# Minimum mask number for cuts along one track

## Premises and notation

A straight track carries $n\ge 2$ cuts with centres at $x_1<x_2<\dots<x_n$. A *decomposition* on $k$ masks gives each cut $i$ a mask number $c_i\in\{0,1,\dots,k-1\}$; a mask may stay empty. The decomposition is *legal* when any two different cuts on the same mask satisfy

$$|x_j-x_i|\ge D. \tag{1}$$

The *same-mask limit* $D>0$ is measured from centre to centre and is the same for all cuts and all masks. A distance equal to $D$ is legal. Two cuts closer than $D$ are said to *conflict*. With cuts as vertices and conflicts as edges, a legal decomposition is a colouring of the conflict graph, one colour per mask. The smallest $k$ that admits a legal decomposition is written $k_{\min}$.

Three further premises hold throughout:

- Each cut is printed whole by one mask, and the decomposition neither moves nor merges cuts.
- Any cut may go on any mask.
- No rule links cuts on different masks, and no rule links this track to another.

A condition on $x_{i+k}-x_i$ "for every $i$" refers to $1\le i\le n-k$. For $k\ge n$ there is no such index, and the condition counts as met.

## Problem 1. Checking a single mask

One mask carries cuts at $y_1<y_2<\dots<y_m$. Show that it obeys rule (1) if and only if each gap between consecutive cuts is at least $D$. When does the whole track fit on one mask?

**Solution.** Consecutive cuts are among the pairs covered by rule (1), so the condition is necessary. Conversely, suppose that each consecutive gap is at least $D$. On a line, the distance between cuts $a<b$ is the sum of the gaps between them:

$$y_b-y_a=\sum_{l=a}^{b-1}(y_{l+1}-y_l)\ge (b-a)D\ge D.$$

Every pair is therefore legal. A mask is checked by comparing each of its cuts with the next cut on that mask.

Putting all cuts on one mask, we find that the track fits on one mask if and only if $x_{i+1}-x_i\ge D$ for every $i$.

## Problem 2. An obstruction to k masks

Suppose that $x_{i+k}-x_i<D$ for some index $i$. Show that no decomposition on $k$ masks is legal.

**Solution.** Consider the $k+1$ consecutive cuts $i,i+1,\dots,i+k$. Any two of them, with indices $a<b$, lie between the outer two, so

$$x_b-x_a\le x_{i+k}-x_i<D.$$

These $k+1$ cuts all conflict with one another. By the pigeonhole principle, any assignment of $k+1$ cuts to $k$ masks puts two of them on the same mask, and that pair breaks rule (1).

The argument makes no use of the other cuts. One such group therefore rules out $k$ masks however the rest of the track is arranged.

## Problem 3. The cyclic assignment

Suppose now that $x_{i+k}-x_i\ge D$ for every $i$. Construct a legal decomposition on $k$ masks, and find how many cuts each mask receives.

**Solution.** Deal the cuts to the masks in rotation:

$$c_i=i \bmod k. \tag{2}$$

Two cuts share a mask when their indices differ by a multiple of $k$. The next cut after cut $i$ on the same mask is thus cut $i+k$, if that cut exists. The consecutive gaps on every mask have the form $x_{i+k}-x_i$, and each is at least $D$ by assumption. By Problem 1 every mask is legal.

Problem 2 shows that the assumed condition is necessary, and the construction shows that it is sufficient.

**Result.** Under the stated premises, the cuts fit on $k$ masks if and only if

$$\boxed{\,x_{i+k}-x_i\ge D\quad\text{for every } i\,} \tag{3}$$

and in that case the cyclic assignment (2) is legal.

To count the cuts per mask, write $n=qk+r$ with integers $q\ge0$ and $0\le r<k$. Each of the $q$ complete rounds gives one cut to every mask, and the remaining $r$ cuts go to $r$ different masks. Hence $r$ masks carry $q+1$ cuts and the others carry $q$. The cut counts of any two masks differ by at most one.

## Problem 4. The minimum mask number

(a) For a fixed number of masks, how large can the smallest same-mask distance be made?

(b) Express $k_{\min}$ through a count of neighbouring cuts.

**Solution.** (a) Define the smallest span over $k$ steps,

$$S_k=\min_{1\le i\le n-k}\,(x_{i+k}-x_i), \tag{4}$$

with $S_k=\infty$ for $k\ge n$. Criterion (3) reads $S_k\ge D$. It holds for any positive limit, so no decomposition on $k$ masks keeps all same-mask distances above $S_k$. The smallest same-mask distance of the cyclic assignment equals $S_k$, by Problem 3. The cyclic assignment therefore maximises the smallest same-mask distance, and $S_k-D$ is the largest spacing margin available with $k$ masks. The minimum mask number is the smallest $k$ with $S_k\ge D$.

(b) Let $b_i$ be the number of cuts to the left of cut $i$ that conflict with it. Because the positions are ordered, these are its immediate predecessors, with indices $i-b_i$ to $i-1$. It follows that $b_i\ge k$ if and only if cut $i-k$ exists and $x_i-x_{i-k}<D$. Criterion (3) is thus equivalent to $b_i\le k-1$ for all cuts, which gives

$$k_{\min}=1+\max_i b_i. \tag{5}$$

The number $1+b_i$ counts the cuts in the window $(x_i-D,\,x_i]$. The window is open at its left end because a distance equal to $D$ is legal. Any window $(a-D,\,a]$ that contains a cut can be slid to the left until its right end meets its rightmost cut, and it loses no cut on the way. So **the minimum mask number is the largest number of cuts in a half-open window of length $D$**.

One sweep along the track evaluates equation (5). Keep a pointer on the leftmost cut of the current window, and advance it as needed each time $i$ increases. The pointer never moves back, so it advances fewer than $n$ times in all. For positions already sorted, the work is proportional to $n$.

## Problem 5. Counting the legal decompositions

Treat the masks as distinguishable. Find the number $N(k)$ of legal decompositions on $k$ masks.

**Solution.** Take $k\ge k_{\min}$ first, and assign the cuts from left to right. When cut $i$ is reached, its $b_i$ conflicting predecessors lie in one half-open window of length $D$. They conflict with one another and so occupy $b_i$ different masks. Cut $i$ has $k-b_i$ masks left to choose from, whichever legal choices were made before. Multiplying the numbers of choices gives

$$N(k)=\prod_{i=1}^{n}(k-b_i). \tag{6}$$

By equation (5) each factor is at least one. A left-to-right procedure that picks any free mask therefore finishes without having to revise a choice.

Equation (6) also covers $k<k_{\min}$. Any earlier cut that conflicts with cut $i+1$ is either cut $i$ or a cut that conflicts with cut $i$, so $b_{i+1}\le b_i+1$. Starting from $b_1=0$, the sequence passes through every integer up to $k_{\min}-1$. One of these integers is $k$, so one factor vanishes and $N(k)=0$, in agreement with Problem 2.

## Problem 6. An irregular track

Five cuts lie at 20, 80, 140, 170 and 210 nm, and the same-mask limit is 80 nm. Find $k_{\min}$, a legal decomposition and the number of legal decompositions on $k_{\min}$ masks. Compare with five evenly spaced cuts between the same end points.

**Solution.** The table lists the spans in nm, the predecessor counts and the cyclic assignment for three masks.

| $i$ | $x_i$ | $x_{i+1}-x_i$ | $x_{i+2}-x_i$ | $x_{i+3}-x_i$ | $b_i$ | $i \bmod 3$ |
|---|---|---|---|---|---|---|
| 1 | 20 | 60 | 120 | 150 | 0 | 1 |
| 2 | 80 | 60 | 90 | 130 | 1 | 2 |
| 3 | 140 | 30 | 70 | – | 1 | 0 |
| 4 | 170 | 40 | – | – | 1 | 1 |
| 5 | 210 | – | – | – | 2 | 2 |

The smallest spans $S_1$, $S_2$ and $S_3$ are 30, 70 and 130 nm. The first two are below the limit and the third is above it, so three masks are necessary and sufficient. The obstruction to two masks is the group of cuts 3, 4 and 5. Equation (5) gives the same mask number, since the largest $b_i$ is 2.

The cyclic assignment puts cuts 1 and 4 on one mask, cuts 2 and 5 on another, and cut 3 on the remaining mask. Its spacing margin is 50 nm. Equation (6) becomes $N(k)=k(k-1)^3(k-2)$, which gives 24 legal decompositions on three masks.

Evenly spaced cuts between the same end points have a pitch of 47.5 nm. Their two-step span is 95 nm, above the limit, so they fit on two masks. The two tracks have the same mean pitch and different mask numbers: the mean pitch does not determine $k_{\min}$.

The minimum mask number $k_{\min}$ of both tracks is plotted against the limit $D$, with the cut positions held fixed. It rises by one each time $D$ exceeds a smallest span $S_k$, which happens at 30, 70, 130 and 190 nm for the irregular track and at multiples of 47.5 nm for the even one. The irregular track never needs fewer masks, and the given limit of 80 nm falls in the range $S_2<D\le$ 95 nm, where it needs three and the even track two.

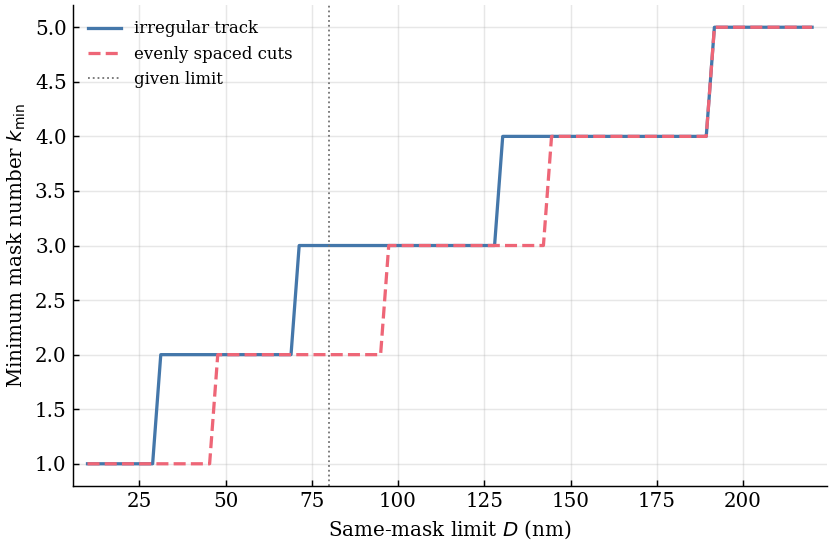

## Problem 7. Cuts on a grid

Let the cuts occupy sites of a grid of pitch $p$, so that $x_i=g_i\,p$ with integers $g_1<g_2<\dots<g_n$. Find the smallest mask number $K$ that serves every pattern on the grid, and identify the patterns that need it. Give an assignment in which the mask of a cut is fixed by its site.

**Solution.** Define

$$K=\left\lceil \frac{D}{p}\right\rceil,\qquad\text{so that}\qquad (K-1)\,p<D\le Kp, \tag{7}$$

where the brackets denote rounding up to an integer. Each step in $i$ raises $g_i$ by at least one. Hence $x_{i+K}-x_i\ge Kp\ge D$, and by criterion (3) any pattern fits on $K$ masks.

For $K\ge2$, a pattern fails on $K-1$ masks if and only if $(g_{i+K-1}-g_i)\,p<D$ for some $i$. The integer $g_{i+K-1}-g_i$ is at least $K-1$. By equation (7), the value $K-1$ satisfies the inequality and every larger value violates it. Thus **a pattern needs $K$ masks if and only if it occupies $K$ consecutive sites**. A fully occupied stretch of $K$ sites is such a pattern, so no smaller mask number serves them all.

For an assignment fixed by the site, take

$$c_i=g_i \bmod K. \tag{8}$$

Two cuts on the same mask are then separated by a nonzero multiple of $Kp$, which is at least $D$. Under assignment (8), adding or removing a cut leaves the masks of all other cuts unchanged. Under assignment (2), inserting a cut raises the index of every later cut by one, which changes their masks when $k\ge2$.

## Problem 8. Cut width, overlay and placement error

Let all cuts have the same width $w$ along the track, and let the rule require an edge-to-edge gap of at least $s>0$ between cuts on the same mask. Let cut $i$ be displaced along the track by $t_{c_i}+\delta_i$. Here $t_c$ is a rigid overlay shift of mask $c$, and each local error $\delta_i$ may take any value in $[-e,e]$, independently of the others. Which limit $D$ on the nominal positions makes the rule hold for all such displacements?

**Solution.** Take two cuts $i<j$ on the same mask, at nominal distance $d=x_j-x_i$. They share the rigid shift, which cancels in their separation. Their displaced centres are $|d+\delta_j-\delta_i|$ apart, and the gap between their edges is smaller by $w$.

If $d\le2e$, the centres can coincide and the rule can be broken. If $d>2e$, the smallest gap occurs for $\delta_i=e$ and $\delta_j=-e$, and equals $d-2e-w$. The rule holds for all displacements if and only if $d\ge D$, with

$$D=s+w+2e. \tag{9}$$

This limit is the same for every pair, so Problems 1 to 7 apply to the nominal positions. The rigid shifts are absent from equation (9) and do not affect the mask number under this rule.

## Problem 9. Gate cuts on a 54 nm grid

Parallel gate lines at a pitch of 54 nm cross one cut track at right angles. Each cut is a separate shape centred on a gate line. The same-mask limit is 80 nm, centre to centre.

(a) How many masks serve every cut pattern, with what margin, and over what range of pitches does that number hold?

(b) Decompose the pattern with cuts on gates 1, 2, 3, 5, 6 and 9, and count its legal decompositions.

(c) Repeat the mask count with the 80 nm read as an edge-to-edge gap. Use a model with an assumed local error bound of 3 nm and assumed cut widths of 20 nm and 24 nm.

**Solution.** (a) The ratio $D/p$ is 1.48, so equation (7) gives $K=2$. Cuts on adjacent gates are 54 nm apart and conflict. For any pattern, $x_{i+2}-x_i$ is at least $2p$, or 108 nm, which exceeds the limit by 28 nm. Alternating the cuts between two masks is therefore legal with at least this margin. By Problem 7, both masks are needed if and only if two adjacent gates are cut; otherwise one mask suffices.

Equation (7) gives $K=2$ for $D/2\le p<D$. At this limit, the pitch may range from 40 nm up to, but not including, 80 nm.

(b) The table gives positions and spans in nm, with both assignments.

| $i$ | $g_i$ | $x_i$ | $x_{i+2}-x_i$ | $b_i$ | $i \bmod 2$ | $g_i \bmod 2$ |
|---|---|---|---|---|---|---|
| 1 | 1 | 54 | 108 | 0 | 1 | 1 |
| 2 | 2 | 108 | 162 | 1 | 0 | 0 |
| 3 | 3 | 162 | 162 | 1 | 1 | 1 |
| 4 | 5 | 270 | 216 | 0 | 0 | 1 |
| 5 | 6 | 324 | – | 1 | 1 | 0 |
| 6 | 9 | 486 | – | 0 | 0 | 1 |

The largest $b_i$ is 1, so $k_{\min}=2$. The smallest two-step span is 108 nm. The cyclic assignment puts three cuts on each mask, while the assignment by site puts four on one mask and two on the other. Both are legal.

Call a maximal group of cuts on consecutive gates a *run*. The first cut of a run has $b_i=0$ and contributes a factor 2 to equation (6). Each further cut of the run has $b_i=1$ and contributes a factor 1. A pattern with $R$ runs thus has $2^R$ legal decompositions on two masks: the masks alternate within a run, and each run may start on either mask. This pattern has 3 runs and 8 legal decompositions.

(c) With $s$ equal to 80 nm, equations (7) and (9) show that two masks serve every pattern if and only if

$$w+2e\le 2p-s.$$

The right side is 28 nm. For the assumed width of 20 nm, the model's limit is 106 nm, and two masks suffice with a margin of 2 nm.

For the assumed width of 24 nm, the limit is 110 nm. This exceeds $2p$ and gives $K=3$, so any pattern with cuts on three consecutive gates needs three masks. The pattern of part (b) begins with such a group. The assignment $i \bmod 3$ decomposes it, with a smallest nominal same-mask distance of 216 nm.

For the centre-to-centre limit of 80 nm on the 54 nm grid, **two masks serve every pattern of gate cuts on the track, and alternating the cuts in order of position is a legal decomposition**.